Appendix. Reduced mass, rotation rate and bond force from one SHAKE step

Model

One C–H bond of methane is constrained to an assumed length d = 110 pm and advanced by Δt = 4 fs; no other constraint acts. The bond vector r runs from C to H, and μ is the reduced mass of the pair. Initially r = r₀, with |r₀| = d, and the relative velocity is perpendicular to r₀, with magnitude ωd. The remaining forces are taken to give a relative acceleration f/μ along r₀, positive outward. The velocity Verlet position update yields an unconstrained vector r′ with components Pd along r₀ and Sd across it, where

P = 1 + fΔt²/(2μd),  S = ωΔt.  (1)

We assume P > 0. SHAKE displaces H by g r₀/m(H) and C by −g r₀/m(C), so that r = r′ + x r₀ with x = g/μ.

Data

Three rounded readings, made for this exercise, carry independent standard uncertainties:

unconstrained length |r′| = 111.818 ± 0.002 pm,
converged multiplier g = −0.01548 ± 0.00001 amu,
angle between r₀ and the corrected bond θ = 0.1203 ± 0.0002 rad.

The unknowns are μ, ω and f.

Exact and linearised roots

The condition |r′ + g r₀/μ|² = d² is the quadratic

(P + x)² + S² = 1.  (2)

A real root exists if and only if S ≤ 1: the perpendicular component of r′ must not exceed d. By (1) this means ωΔt ≤ 1, for a free rotor (f = 0) as for a radial force. The root that vanishes at r′ = r₀ is

x = √(1 − S²) − P.  (3)

Dropping x² from (2) gives the linearised multiplier

g₁ = μ(d² − |r′|²)/(2 r′·r₀) = g[1 + x/(2P)],  (4)

where the second form uses 1 − P² − S² = x² + 2Px.

Inversion

The correction leaves the perpendicular component unchanged, so S = sin θ. With b = |r′|/d,

P = √(b² − sin²θ) = 1.00942,  x = cos θ − P = -0.01665.

The parameters follow from

ω = (sin θ)/Δt,  μ = g/x,  f = 2μd(P − 1)/Δt².  (5)

Propagation of errors

Treat d and Δt as error-free. To first order,

δP = (b δb − sin θ cos θ δθ)/P,
δx = (x sin θ δθ − b δb)/P.

Logarithmic differentiation of (5) then gives

δω/ω = cot θ δθ,
δμ/μ = δg/g + [b/(Px)] δb − (sin θ/P) δθ,
δf/f = δg/g + (b/P)[1/x + 1/(P − 1)] δb − (sin θ/P)[1 + cos θ/(P − 1)] δθ.

The independent contributions add in quadrature. Those of g, |r′| and θ are, respectively, 0.065%, 0.11% and 0.0024% for μ, and 0.065%, 0.084% and 0.25% for f. The length thus contributes most to the uncertainty of μ, and the angle most to that of f.

Results

The model's parameters are

μ = 0.9300 ± 0.0012 amu,
ω = 30.00 ± 0.05 rad/ps,
f = 200.0 ± 0.5 pN.

The given masses m(C) = 12.011 amu and m(H) = 1.008 amu imply μ = 0.9300 amu, within one standard uncertainty of the inferred value. At the inferred ω, a real root exists for steps up to 1/ω = 33.3 fs.

Reading the converged multiplier as g₁ would, by (4), replace μ with μ/[1 + x/(2P)] = 0.9377 amu. Linearisation would therefore overestimate the reduced mass by 6.5 standard uncertainties.

The linearised multiplier g₁ falls ever further short of the exact g in magnitude as the step grows. The curves follow (3) and (4) up to the limit Δt = 1/ω, with μ, ω and f held at their inferred values and d = 110 pm. The shortfall is only 0.82% at the 4 fs step of the readings, but at the limit, where x = −P, g₁ is just half of g.

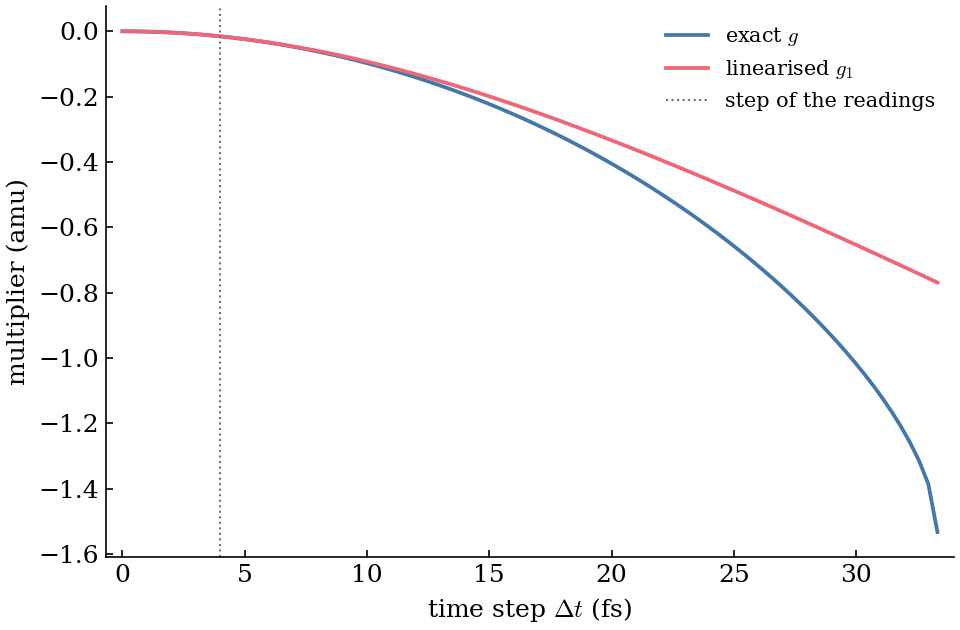

